\section*{Problem}

A sealed ceramic package contains a flat film of barium oxide that binds water. Water vapour enters through a small leak. The film has exposed area $A$ and thickness $X$, and it can bind $N$ water molecules per unit volume of fresh film. Its spent layer has permeability $P$, the leak has conductance $G$, and the partial pressure of water outside is $p_0$. Find the time after which the getter is consumed, show what storage of vapour in the cavity can add to this time, and evaluate the result for a model package.

\section*{Conventions and premises}

All amounts of water are counted in molecules. The conductance $G$ is then a number of molecules per unit time and unit pressure difference, and $P$ is a number of molecules per unit length, time and pressure. All pressures are partial pressures of water. The following premises are used.

\begin{enumerate}
\item The temperature $T$, the outside pressure $p_0$, the conductance $G$ and the cavity volume $V$ are constant. The vapour is an ideal gas, and its pressure $p(t)$ is uniform in the cavity.
\item The leak is linear: molecules enter at the rate $G(p_0-p)$.
\item The getter is the sole sink for water inside the package, and the walls release none. The film takes up water through its exposed face alone.
\item The reaction front is sharp. At time $t$ the film is fully spent from the exposed face down to depth $x(t)$ and fresh below it. Depths are measured in thickness of original film, and $P$ refers to the same measure, so any swelling is contained in $P$.
\item The reaction at the front is fast and irreversible, so the water pressure there is zero.
\item The spent layer has constant $P$, and the mobile water dissolved in it is left out of the balance.
\item At $t=0$ the film is fresh and the cavity is dry: $x(0)=0$ and $p(0)=0$.
\end{enumerate}

The lifetime is defined as the time at which $x$ reaches $X$.

\section*{Step 1: Flow through the spent layer}

Let $z$ be the depth below the exposed face and $\pi(z)$ the water pressure in local equilibrium with the layer at that depth. The flux per unit area is
\begin{equation}
J=-P\,\frac{d\pi}{dz}.
\label{eq:flux}
\end{equation}
By premise 6 no water accumulates between the face and the front, so $J$ has the same value at every depth. Since $P$ is constant, $d\pi/dz$ is constant too, and $\pi$ is linear in $z$. Its end values are $\pi(0)=p$ at the face and $\pi(x)=0$ at the front. Hence
\begin{equation}
\pi(z)=p\left(1-\frac{z}{x}\right),\qquad J=\frac{P\,p}{x}.
\label{eq:linear}
\end{equation}
The whole film therefore takes up $PAp/x$ molecules per unit time. The spent layer acts as a resistance $x/(PA)$ that grows in proportion to the depth of the front.

\section*{Step 2: Motion of the front}

When the front advances by $dx$, a volume $A\,dx$ of fresh film is spent, and this binds $NA\,dx$ molecules. All of them have crossed the spent layer, so
\begin{equation}
NA\,\frac{dx}{dt}=\frac{PA\,p}{x}.
\label{eq:front}
\end{equation}

\section*{Step 3: Balance of the cavity}

By the ideal gas law the cavity holds $Vp/(k_BT)$ molecules of water. Write
\begin{equation}
S=\frac{V}{k_BT}
\label{eq:storage}
\end{equation}
for the number stored per unit pressure. The stored number changes by what the leak supplies less what the getter takes:
\begin{equation}
S\,\frac{dp}{dt}=G(p_0-p)-\frac{PA\,p}{x}.
\label{eq:balance}
\end{equation}

\section*{Step 4: Cavity pressure without storage}

Now let the storage term on the left of (\ref{eq:balance}) be omitted. Step 7 bounds the error in the lifetime that this causes. The leak and the getter then carry the same flow,
\begin{equation}
G(p_0-p)=\frac{PA\,p}{x}.
\label{eq:series}
\end{equation}
Collecting the terms in $p$ gives $p\,(G+PA/x)=Gp_0$, and therefore
\begin{equation}
p=p_0\,\frac{Gx}{PA+Gx}.
\label{eq:pressure}
\end{equation}
This vanishes at $x=0$, in agreement with the dry start. Inserting it into the right side of (\ref{eq:front}) yields
\begin{equation}
NA\,\frac{dx}{dt}=\frac{PAG\,p_0}{PA+Gx}
=\frac{p_0}{\displaystyle \frac{1}{G}+\frac{x}{PA}}.
\label{eq:rate}
\end{equation}
The second form follows on dividing numerator and denominator by $PAG$. It shows the leak and the spent layer as two resistances in series, driven by the full pressure $p_0$.

\section*{Step 5: Integration to the lifetime}

Equation (\ref{eq:rate}) separates:
\begin{equation}
p_0\,dt=NA\left(\frac{1}{G}+\frac{x}{PA}\right)dx.
\label{eq:separate}
\end{equation}
Integration from the start to a time $t$ with front depth $x$ gives
\begin{equation}
p_0\,t=NA\left(\frac{x}{G}+\frac{x^2}{2PA}\right).
\label{eq:time}
\end{equation}
Setting $x=X$ and taking out one factor $X$ gives the lifetime
\begin{equation}
t_L=\frac{NAX}{p_0}\left(\frac{1}{G}+\frac{X}{2PA}\right).
\label{eq:life}
\end{equation}
The factor $1/2$ arises because the layer resistance rises linearly from zero to $X/(PA)$ as the front crosses the film, so that its mean over depth is half the final value. The prefactor $NAX$ is the total number of molecules that the film can bind.

\section*{Step 6: Path of the front}

Multiplying (\ref{eq:time}) by $2P/N$ and ordering by powers of $x$ gives the quadratic equation
\begin{equation}
x^2+\frac{2PA}{G}\,x-\frac{2P\,p_0\,t}{N}=0.
\label{eq:quadratic}
\end{equation}
The product of its roots is negative for $t>0$, so one root is positive and one negative. The depth is the positive root,
\begin{equation}
x(t)=\frac{PA}{G}\left(\sqrt{1+\frac{2G^2p_0\,t}{NPA^2}}-1\right),
\label{eq:path}
\end{equation}
which holds for $0\le t\le t_L$. At $t=t_L$ the expression under the root equals $\left(1+GX/(PA)\right)^2$, and the formula returns $x=X$.

\section*{Step 7: What cavity storage adds}

The full balance (\ref{eq:balance}) can be integrated without solving it for $p(t)$. Equation (\ref{eq:front}) gives
\begin{equation}
p=\frac{N}{P}\,x\,\frac{dx}{dt},
\qquad\mbox{so that}\qquad
\int_0^t p\,dt'=\frac{N x^2}{2P}.
\label{eq:pint}
\end{equation}
In (\ref{eq:balance}) the uptake $PAp/x$ is replaced by $NA\,dx/dt$. Integration from the dry start then gives
\begin{equation}
S\,p(t)=G p_0 t-\frac{G N x^2}{2P}-NAx.
\label{eq:fullint}
\end{equation}
Division by $G$ and rearrangement lead to
\begin{equation}
p_0\,t=NA\left(\frac{x}{G}+\frac{x^2}{2PA}\right)+\frac{S\,p(t)}{G}.
\label{eq:fulltime}
\end{equation}
This is (\ref{eq:time}) with one added term. Let $t_X$ be the time at which $x=X$ when storage is included. Then
\begin{equation}
t_X=t_L+\frac{S}{G}\,\frac{p(t_X)}{p_0}.
\label{eq:exactlife}
\end{equation}

It remains to bound $p(t_X)$.

\emph{Start.} At $t=0$ both $p$ and $x$ vanish, and the uptake $PAp/x$ has to be found as a limit. Put $x=at$ and $p=bt$ to lowest order in $t$. Equation (\ref{eq:front}) requires $b=Na^2/P$, and (\ref{eq:balance}) then requires
\begin{equation}
\frac{SN}{P}\,a^2+NA\,a=Gp_0.
\label{eq:start}
\end{equation}
For $a>0$ the left side rises from zero without limit, so there is one positive $a$. The uptake starts at the finite value $NAa$, and $p$ is positive just after the start.

\emph{Lower bound.} If $p$ fell back to zero at a later time, its slope there could not be positive. But (\ref{eq:balance}) with $p=0$ and $x>0$ gives $S\,dp/dt=Gp_0>0$. Hence $p$ stays positive.

\emph{Upper bound.} If $p$ rose to $p_0$ for the first time at some moment, its slope there could not be negative. But (\ref{eq:balance}) with $p=p_0$ gives $S\,dp/dt=-PAp_0/x<0$. Hence $p$ stays below $p_0$.

With $0<p(t_X)<p_0$, equation (\ref{eq:exactlife}) becomes
\begin{equation}
t_L<t_X<t_L+\frac{S}{G}.
\label{eq:bound}
\end{equation}
Storage lengthens the life of the getter, by less than $S/G$, which is the time constant for filling the cavity through the leak without a getter. Under the stated premises, (\ref{eq:life}) may therefore be used when $S/G$ is small compared with $t_L$.

\section*{Step 8: Reading the result}

Define the ratio of the final layer resistance to the leak resistance,
\begin{equation}
\beta=\frac{GX}{PA}.
\label{eq:beta}
\end{equation}
Equation (\ref{eq:life}) then reads
\begin{equation}
t_L=\frac{NAX}{Gp_0}\left(1+\frac{\beta}{2}\right)
=\frac{NAX}{Gp_0}+\frac{NX^2}{2Pp_0}.
\label{eq:twoterms}
\end{equation}
The first term is the lifetime with a perfectly permeable spent layer. The second contains neither $G$ nor $A$: it is the time needed to consume the film if its face were held at $p_0$.

If the thickness is doubled at fixed area, the first term doubles and the second becomes four times as large. The lifetime grows by the factor
\begin{equation}
\frac{t_L(2X)}{t_L(X)}=\frac{4(1+\beta)}{2+\beta},
\label{eq:double}
\end{equation}
where $\beta$ belongs to the original thickness. The factor rises from 2 for $\beta\to0$ towards 4 for $\beta\to\infty$.

The longer life has a price. At the moment of exhaustion, (\ref{eq:pressure}) gives the cavity pressure
\begin{equation}
p_X=p_0\,\frac{\beta}{1+\beta},
\label{eq:final}
\end{equation}
which increases with $\beta$. A spent layer that slows the uptake makes the getter last longer because it lets the cavity pressure rise, and this reduces the flow through the leak. If the package must stay below a pressure limit smaller than $p_X$, that limit is reached before $t_L$.

\section*{Numerical illustration: a barium oxide film in a ceramic package}

The package is a model. The getter reaction is taken to be $\mathrm{BaO+H_2O\to Ba(OH)_2}$, so that $N$ equals the number of BaO formula units per volume of fresh film. The assumed capacity is $N=$ 2 × 10²² cm$^{-3}$, and the assumed permeability of the spent layer is $P=$ 2 × 10⁶ m$^{-1}$\,s$^{-1}$\,Pa$^{-1}$. The given data are:

\begin{itemize}
\item film area $A=$ 0.5 cm$^2$ and thickness $X=$ 5000 nm;
\item cavity volume $V=$ 0.1 cm$^3$ and temperature $T=$ 300 K;
\item outside water pressure $p_0=$ 1500 Pa;
\item volume conductance of the leak for water vapour $C=$ 10⁻⁷ cm$^3$\,s$^{-1}$.
\end{itemize}

\emph{Leak conductance.} A volume conductance $C$ passes the pressure--volume product $C(p_0-p)$ per unit time. Division by $k_BT$ converts it to molecules, so $G=C/(k_BT)=$ 2.41 × 10⁷ s$^{-1}$\,Pa$^{-1}$.

\emph{Resistance ratio.} Equation (\ref{eq:beta}) gives $\beta=$ 1.21. The final resistance of the spent layer thus exceeds that of the leak.

\emph{Lifetime.} The film can bind $NAX=$ 5.00 × 10¹⁸ molecules. The two terms of (\ref{eq:twoterms}) are 1.38 × 10⁸ s for the leak and 8.33 × 10⁷ s for the spent layer. Their sum is
\[
t_L=\mbox{2.21 \times 10^{8} s},
\]
or 7.02 years of 365 days.

The lifetime $t_L$ is compared with each of the two terms of (\ref{eq:twoterms}) alone as the film thickness $X$ varies, with $A=$ 0.5 cm$^2$, $p_0=$ 1500 Pa, $C=$ 10⁻⁷ cm$^3$\,s$^{-1}$, $T=$ 300 K and the assumed $N$ and $P$ held fixed. The leak term dominates for thin films and the spent-layer term for thick ones, so the lifetime curve steepens as $X$ grows. The two terms are equal at $X=$ 8280 nm, and the model film lies below this thickness, on the side where the leak term is the larger.

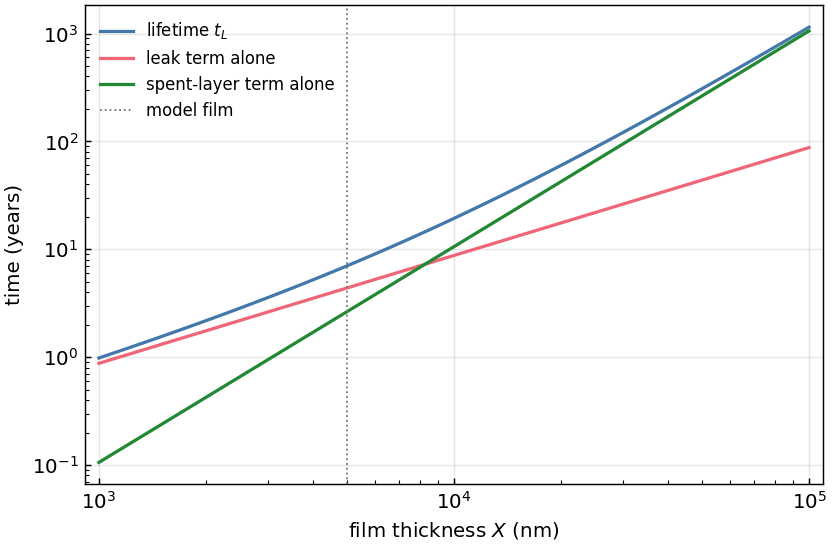

\emph{Front and pressure.} At half this time, (\ref{eq:path}) places the front at the fraction 0.591 of the thickness. More than half of the film is then spent, since the growing layer slows the front. At exhaustion the cavity pressure from (\ref{eq:final}) is 820 Pa.

\emph{Storage.} From (\ref{eq:storage}) and $G=C/(k_BT)$ the bound in (\ref{eq:bound}) is $S/G=V/C=$ 1.00 × 10⁶ s. This is less than one hundredth of $t_L$, so the omission of cavity storage is justified for this model package, whose getter lasts about 7.0 years.